\section{Ionisation equilibrium: from chemical potentials to excitons in silicon}

\subsection*{Premises and conventions}

An atom that has lost $z$ electrons is written $A(z)$. It takes part in the reaction
\begin{equation}\label{eq:reaction}
A(z)\;\rightleftharpoons\;A(z+1)+\mathrm{e}^-
\end{equation}
in a closed volume $V$ at temperature $T$. Species $i$ has mass $m_i$, particle number $N_i$, density $n_i=N_i/V$ and chemical potential $\mu_i$. SI units are used; $k$ is Boltzmann's constant, $h=2\pi\hbar$ is Planck's constant, $e$ is the elementary charge and $m_e$ is the free-electron mass. The mixture is taken to be ideal: the particles move non-relativistically, and all interaction is omitted except the binding that produces their internal levels. The volume is large enough for sums over momenta to be replaced by integrals.

A free electron at rest has zero energy, and $A(z)$ at rest in its ground level has energy $E_z$. Chemical potentials are measured on the same scale, and the ionisation energy is $I_z=E_{z+1}-E_z>0$. The internal partition function and the quantum density are defined by
\begin{equation}\label{eq:defs}
U_z=\sum_j g_{zj}\,e^{-\Delta_{zj}/kT},\qquad
n_Q(m)=\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.
\end{equation}
Here $\Delta_{zj}\ge0$ is the energy of level $j$ above the ground level of the same stage, and $g_{zj}$ is its degeneracy. The sum runs over a finite set of bound levels, whose choice is part of the model. Nuclear spin, which multiplies every $U_z$ by the same factor, is left out. The free electron has two spin states and hence $U=2$.

\subsection*{Problem 1. The condition of equilibrium}

Find the relation between the three chemical potentials when reaction \eqref{eq:reaction} is in equilibrium at fixed $T$ and $V$.

\paragraph{Solution.}
Nuclei and charge are conserved, so an advance $d\xi$ of the reaction changes the particle numbers by $dN_z=-d\xi$ and $dN_{z+1}=dN_e=d\xi$. At fixed $T$ and $V$ the Helmholtz free energy $F$ changes by
\begin{equation}
dF=\sum_i\mu_i\,dN_i=(\mu_{z+1}+\mu_e-\mu_z)\,d\xi .
\end{equation}
By the second law, $F$ is least in equilibrium. With all three species present, $d\xi$ can have either sign, so its coefficient vanishes:
\begin{equation}\label{eq:balance}
\mu_z=\mu_{z+1}+\mu_e .
\end{equation}
No assumption about the statistics of the particles has entered this condition.

\subsection*{Problem 2. The chemical potential of an ideal gas}

A species has mass $m$, ground energy $E$ and internal levels $\Delta_j$ of degeneracy $g_j$. Express its density through its chemical potential for Fermi and for Bose statistics. Bound the departure from classical statistics, and find $\mu$ in the classical limit.

\paragraph{Solution.}
Each internal state carries $4\pi p^2\,dp/h^3$ translational states per unit volume with momentum between $p$ and $p+dp$. The substitution $t=p^2/2mkT$ turns this number into $n_Q(m)\,(2/\sqrt\pi)\sqrt t\,dt$. With $\eta=(\mu-E)/kT$, the sum of the Fermi--Dirac (upper sign) or Bose--Einstein (lower sign) occupations is
\begin{equation}\label{eq:density}
n=n_Q(m)\sum_j g_j\,f_\pm\!\left(\eta-\frac{\Delta_j}{kT}\right),\qquad
f_\pm(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt t\,dt}{e^{t-\eta}\pm1}.
\end{equation}
For bosons we require $\eta<0$, so that there is no condensate. Both integrals increase with $\eta$. Each $\mu_i$ therefore increases with its own density, $d^2F/d\xi^2$ is positive, and Eq.~\eqref{eq:balance} selects a single minimum.

Write the occupation as $u/(1\pm u)$ with $u=e^{\eta-t}$, so that $0<u<e^\eta$ for $t>0$. Replacing $u$ in the denominator by either end of this interval, and using $\int_0^\infty\sqrt t\,e^{-t}dt=\sqrt\pi/2$, gives bounds on $\phi_\pm(\eta)=e^{-\eta}f_\pm(\eta)$:
\begin{equation}\label{eq:bounds}
\frac{1}{1+e^\eta}<\phi_+<1<\phi_-<\frac{1}{1-e^\eta}.
\end{equation}
For $e^\eta\ll1$ both functions tend to 1, for the excited levels as well as for the ground level. In this classical limit Eq.~\eqref{eq:density} becomes $n=n_Q(m)\,U e^\eta$, or
\begin{equation}\label{eq:mu}
\mu=E+kT\ln\frac{n}{U\,n_Q(m)},\qquad n\ll U\,n_Q(m).
\end{equation}

\subsection*{Problem 3. The Saha equation}

Let both ionisation stages and the electrons be classical. Show that $n_{z+1}n_e/n_z$ is a function of temperature alone, and find it.

\paragraph{Solution.}
Insert Eq.~\eqref{eq:mu} for each species into Eq.~\eqref{eq:balance}:
\begin{equation}
E_z+kT\ln\frac{n_z}{U_z\,n_Q(m_z)}
=E_{z+1}+kT\ln\frac{n_{z+1}}{U_{z+1}\,n_Q(m_{z+1})}
+kT\ln\frac{n_e}{2\,n_Q(m_e)} .
\end{equation}
Collecting the logarithms and exponentiating gives
\begin{equation}\label{eq:full}
\frac{n_{z+1}n_e}{n_z}=2\,\frac{U_{z+1}}{U_z}
\left(\frac{m_{z+1}}{m_z}\right)^{3/2}n_Q(m_e)\,e^{-I_z/kT}.
\end{equation}
In non-relativistic mechanics $m_z=m_{z+1}+m_e$, so the mass factor is $(1-m_e/m_z)^{3/2}$. For the hydrogen atom it falls short of 1 by $8.2 \times 10^{-4}$, and for a heavier atom by less. In the limit $m_e/m_z\to0$ we obtain the Saha equation,
\begin{equation}\label{eq:saha}
\frac{n_{z+1}n_e}{n_z}=K_z(T)\equiv
2\,\frac{U_{z+1}}{U_z}\left(\frac{2\pi m_ekT}{h^2}\right)^{3/2}e^{-I_z/kT}.
\end{equation}
Its premises are thermal and chemical equilibrium, an ideal mixture, $m_e\ll m_z$, and the inequality in Eq.~\eqref{eq:mu} for each species. For the electrons that inequality reads $n_e\ll2n_Q(m_e)$.

\subsection*{Problem 4. Degenerate electrons}

Keep the two heavy species classical, with unchanged levels, but allow the electrons any degeneracy. Find $n_{z+1}/n_z$ and compare it with the prediction of Eq.~\eqref{eq:saha} at the same $n_e$ and $T$.

\paragraph{Solution.}
Equation~\eqref{eq:balance} still holds. Use Eq.~\eqref{eq:mu} for the heavy species, leave $\mu_e$ as it stands, and again set the mass factor to 1. The result is
\begin{equation}\label{eq:degenerate}
\frac{n_{z+1}}{n_z}=\frac{U_{z+1}}{U_z}\exp\!\left(-\frac{I_z+\mu_e}{kT}\right).
\end{equation}
The electron chemical potential, which contains no rest energy in our convention, follows from Eq.~\eqref{eq:density}:
\begin{equation}\label{eq:ne}
n_e=2\,n_Q(m_e)\,f_+(\eta_e),\qquad \eta_e=\frac{\mu_e}{kT}.
\end{equation}
The spin factor 2 thus enters Eq.~\eqref{eq:degenerate} through $\mu_e$. The product of Eqs.~\eqref{eq:degenerate} and \eqref{eq:ne} is
\begin{equation}
\frac{n_{z+1}n_e}{n_z}=K_z(T)\,\phi_+(\eta_e).
\end{equation}
By Eq.~\eqref{eq:bounds}, $\phi_+<1$, so Fermi statistics lowers the ratio $n_{z+1}/n_z$ at given $n_e$ and $T$. The Saha equation is recovered as $\eta_e\to-\infty$, while at $\mu_e=0$ the reduction factor is $\phi_+(0)=0.765$.

For $\eta_e\gg1$ the occupation approaches a step at $t=\eta_e$, and $f_+\simeq4\eta_e^{3/2}/(3\sqrt\pi)$. Equation~\eqref{eq:ne} then gives
\begin{equation}
\mu_e\simeq E_F=\frac{\hbar^2}{2m_e}\,(3\pi^2n_e)^{2/3}.
\end{equation}
The energy in the exponent of Eq.~\eqref{eq:degenerate} becomes $I_z+E_F$, which is the cost of removing a bound electron and placing it in the lowest unoccupied free state.

\subsection*{Problem 5. The degree of ionisation}

A neutral classical gas contains atoms, singly charged ions and electrons, with $n_1n_e/n_0=K(T)$ and ionisation energy $I$. Find the ionised fraction $x=n_1/n$ at fixed $n=n_0+n_1$. Find also the density and the temperature at which $x=1/2$, taking the internal partition functions to be constant.

\paragraph{Solution.}
Neutrality gives $n_e=n_1=xn$, and $n_0=(1-x)n$. The equilibrium condition is a quadratic equation with one positive root:
\begin{equation}\label{eq:x}
\frac{x^2}{1-x}=\frac{K}{n},\qquad x=\frac{2}{1+\sqrt{1+4n/K}}.
\end{equation}
For $n\ll K$ the bound fraction is $1-x\simeq n/K$, and for $n\gg K$ the ionised fraction is $x\simeq\sqrt{K/n}$. Dilution at fixed temperature therefore ionises the gas. Half ionisation occurs at $K/n=1/2$.

To solve this condition for the temperature, put $\theta=I/kT$ and write $K=K_*\theta^{-3/2}e^{-\theta}$, where $K_*$ is the prefactor of the exponential evaluated at $kT=I$. Then $K/n=1/2$ reads $\theta^{3/2}e^\theta=2\,(K_*/n)$. Raising both sides to the power $2/3$ and multiplying by $2/3$ gives
\begin{equation}\label{eq:half}
kT_{1/2}=\frac{I}{\theta_{1/2}},\qquad
\theta_{1/2}=\frac{3}{2}\,W\!\left[\frac{2}{3}\left(2\,\frac{K_*}{n}\right)^{2/3}\right],
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $W(y)\,e^{W(y)}=y$.

\subsection*{Problem 6. The Saha equation for excitons}

A model semiconductor is undoped and has a gap $E_g$ between isotropic parabolic bands. Its conduction electrons have mass $m_c$ and degeneracy $g_c$, and its holes have mass $m_v$ and degeneracy $g_v$; both degeneracies include spin. An electron and a hole attract each other through the Coulomb potential in a medium of relative permittivity $\varepsilon_r$, independently of their spin and band labels. Their bound state is the exciton $X$, of which the lowest orbital level is retained. The pair density $n=n_X+n_c$ is imposed from outside, and recombination is assumed slow compared with thermalisation, binding and dissociation. Find the binding energy and the law of mass action for classical, ideal carriers and excitons.

\paragraph{Solution.}
The motion of a pair separates into free motion of the centre of mass, with mass $m_X=m_c+m_v$, and relative motion with reduced mass $m_r=m_cm_v/m_X$ and Hamiltonian
\begin{equation}
H=-\frac{\hbar^2}{2m_r}\nabla^2-\frac{e^2}{4\pi\varepsilon_r\varepsilon_0r}.
\end{equation}
For $\psi=e^{-r/a}$ one has $\nabla^2\psi=(a^{-2}-2/ar)\,\psi$. The terms in $1/r$ cancel, leaving $H\psi=-I_X\psi$, when
\begin{equation}\label{eq:binding}
a=\frac{4\pi\varepsilon_r\varepsilon_0\hbar^2}{m_re^2},\qquad
I_X=\frac{\hbar^2}{2m_ra^2}.
\end{equation}
This function has no node and is therefore the ground state. Every combination of electron and hole labels has the same binding energy $I_X$, so $U_X=g_X=g_cg_v$.

Measure energies from the crystal without carriers, with the zero of the one-electron energy at the valence-band edge. The rest energies of an electron, a hole and an exciton are then $E_g$, $0$ and $E_g-I_X$. Since $n$ is fixed, the argument of Problem 1 gives $\mu_X=\mu_c+\mu_v$. Inserting Eq.~\eqref{eq:mu}, we find that the gap cancels:
\begin{equation}
\frac{n_cn_v}{n_X}=\frac{g_cg_v}{g_X}\,
\frac{n_Q(m_c)\,n_Q(m_v)}{n_Q(m_X)}\,e^{-I_X/kT}.
\end{equation}
This is Eq.~\eqref{eq:full} with the hole in the place of the ion and $g_c$ in the place of the spin factor 2. The degeneracies cancel as well, and the three masses combine into the reduced mass:
\begin{equation}\label{eq:exciton}
\frac{n_cn_v}{n_X}=K_X(T)\equiv
\left(\frac{2\pi m_rkT}{h^2}\right)^{3/2}e^{-I_X/kT}.
\end{equation}
Neutrality requires $n_c=n_v$, so Eqs.~\eqref{eq:x} and \eqref{eq:half} apply with $x=n_c/n$, $K=K_X$ and $I=I_X$.

\subsection*{Problem 7. A model of silicon at 30 K}

For silicon take the static dielectric constant $\varepsilon_r=11.7$, a compiled value for $300$~K (Ioffe Institute), and assume that it applies at $T=30$~K. Take as assumed model parameters $m_c=0.25\,m_e$, $m_v=0.4\,m_e$, $g_c=12$ and $g_v=4$; the results below belong to this model. Find $K_X$, the ionised fraction at the pair densities of the table, and the conditions for half ionisation.

\paragraph{Solution.}
The reduced mass is $m_r=0.154\,m_e$, and Eq.~\eqref{eq:binding} gives $a=4.02$~nm and $I_X=15.3$~meV. The thermal energy is $kT=2.59$~meV, so $I_X/kT=5.91$ and the Boltzmann factor is $0.00270$. With $n_Q(m_r)=2.39 \times 10^{16}\ \mathrm{cm^{-3}}$, Eq.~\eqref{eq:exciton} yields
\begin{equation}\label{eq:value}
K_X=6.46 \times 10^{13}\ \mathrm{cm^{-3}}.
\end{equation}
The mass factor of Eq.~\eqref{eq:full} is here $(m_v/m_X)^{3/2}=0.483$. Setting it to 1, as was done for atoms, would make $K_X$ too large by a factor of $2.07$. Equation~\eqref{eq:x} gives the following compositions.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ ($\mathrm{cm^{-3}}$) & $x$ & $n_c=n_v$ ($\mathrm{cm^{-3}}$) & $n_X$ ($\mathrm{cm^{-3}}$)\\
\hline
$1.0 \times 10^{12}$ & $0.985$ & $9.85 \times 10^{11}$ & $1.50 \times 10^{10}$\\
$1.0 \times 10^{13}$ & $0.880$ & $8.80 \times 10^{12}$ & $1.20 \times 10^{12}$\\
$1.0 \times 10^{14}$ & $0.543$ & $5.43 \times 10^{13}$ & $4.57 \times 10^{13}$\\
$1.0 \times 10^{15}$ & $0.224$ & $2.24 \times 10^{14}$ & $7.76 \times 10^{14}$\\
\hline
\end{tabular}
\end{center}

Half of the pairs are free when $K_X/n=1/2$, that is, at $n=1.29 \times 10^{14}\ \mathrm{cm^{-3}}$. Below this density free carriers predominate although $I_X$ exceeds $5kT$, because in $K_X/n$ the Boltzmann factor is multiplied by the large ratio $n_Q(m_r)/n$. At the fixed density $n=1.0 \times 10^{14}\ \mathrm{cm^{-3}}$, Eq.~\eqref{eq:half} with $K_*=(2\pi m_rI_X/h^2)^{3/2}=3.44 \times 10^{17}\ \mathrm{cm^{-3}}$ gives $T_{1/2}=29.0$~K.

\subsection*{Problem 8. The premises at these densities}

For the model of Problem 7, (a) bound the effect of quantum statistics on $n_cn_v/n_X$, treating the excitons as ideal bosons, and (b) find the leading effect of the Coulomb interaction among the free carriers.

\paragraph{Solution.}
(a) By Eq.~\eqref{eq:density}, each species has $n_i=g_in_Q(m_i)\,e^{\eta_i}\phi_i$, with $\phi_+$ for the carriers and $\phi_-$ for the excitons. The equality of chemical potentials reads $\eta_c+\eta_v-\eta_X=-I_X/kT$, so
\begin{equation}
\frac{n_cn_v}{n_X}=K_X\,\frac{\phi_c\,\phi_v}{\phi_X}.
\end{equation}
Put $y_i=n_i/[g_in_Q(m_i)]=f_\pm(\eta_i)$. For fermions Eq.~\eqref{eq:bounds} gives $y>e^\eta/(1+e^\eta)$ and hence $\phi_+>1-y$. For bosons it gives $y>e^\eta$ and hence $1/\phi_->1-y$. No $n_i$ exceeds $n$, so for $\delta<1$
\begin{equation}
1-\delta<\frac{\phi_c\,\phi_v}{\phi_X}<1,\qquad
\delta=n\sum_{i=c,v,X}\frac{1}{g_i\,n_Q(m_i)}.
\end{equation}
At the highest tabulated density $\delta=0.0043$. Quantum statistics thus changes $n_cn_v/n_X$ by less than one per cent throughout the table.

(b) Define the Bjerrum length $\ell$, the inverse screening length $\kappa$ and the coupling $\Gamma$ by
\begin{equation}
\ell=\frac{e^2}{4\pi\varepsilon_r\varepsilon_0kT},\qquad
\kappa^2=4\pi\ell\,(n_c+n_v),\qquad \Gamma=\kappa\ell .
\end{equation}
For classical charges with $\Gamma\ll1$, the Debye--H\"uckel limiting law adds $-kT\kappa^3/12\pi$ to the free energy per unit volume. Differentiation with respect to $n_c$ or $n_v$ adds $-kT\Gamma/2$ to each carrier chemical potential and leaves $\mu_X$ unchanged. In the equilibrium condition $I_X$ is then replaced by $I_X-kT\Gamma$, so $\ln K_X$ rises by $\Gamma$. Differentiating the logarithm of the first relation in Eq.~\eqref{eq:x} gives, to first order,
\begin{equation}
\Delta x=\frac{x(1-x)}{2-x}\,\Gamma .
\end{equation}

At $30$~K the model has $\ell=47.6$~nm. The carrier densities in the four rows of the table give $\Gamma=0.052$, $0.15$, $0.38$ and $0.78$, each more than a hundred times the corresponding $\delta$. The premise $\Gamma\ll1$ therefore restricts the use of Eq.~\eqref{eq:value} before degeneracy does, and it is not met in the last row, where $\Gamma>1/2$. At $n=1.0 \times 10^{13}\ \mathrm{cm^{-3}}$ the Saha equation gives the silicon model an ionised fraction $x=0.880$, which the Coulomb interaction raises by $0.015$ to first order.

How far does the Coulomb interaction shift the passage from free carriers to excitons? The plot shows the ionised fraction $x$ of Eq.~\eqref{eq:x} and the corrected value $x+\Delta x$ against the pair density for the silicon model at $T=30$~K: both are close to 1 at low density, and the ideal curve falls through $1/2$ at $n=2K_X=1.29 \times 10^{14}\ \mathrm{cm^{-3}}$. The corrected curve lies above it and reaches half ionisation at a higher density, but towards the right-hand edge, where $\Gamma$ grows to $0.78$, it indicates only the trend.

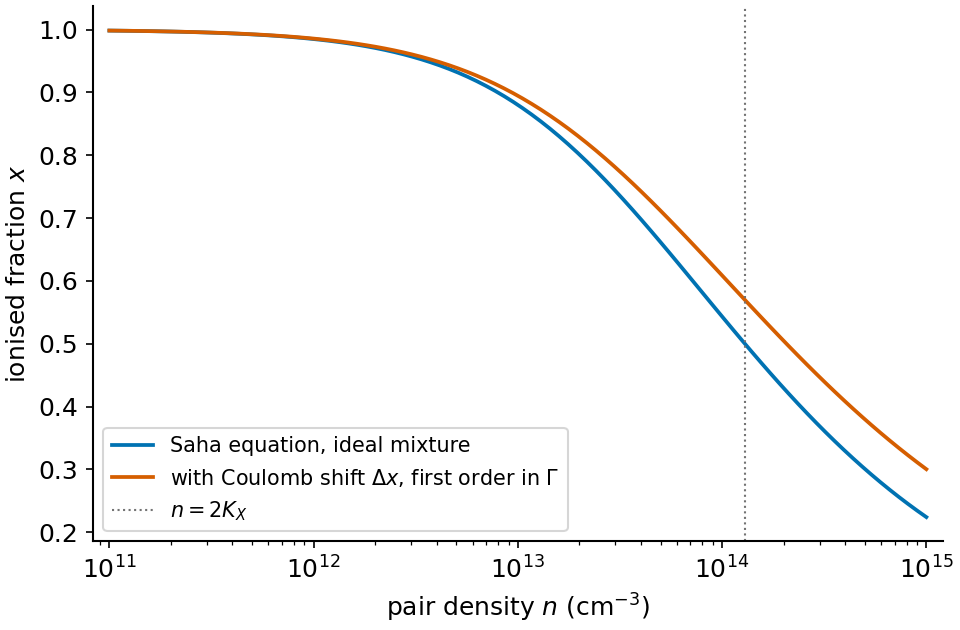

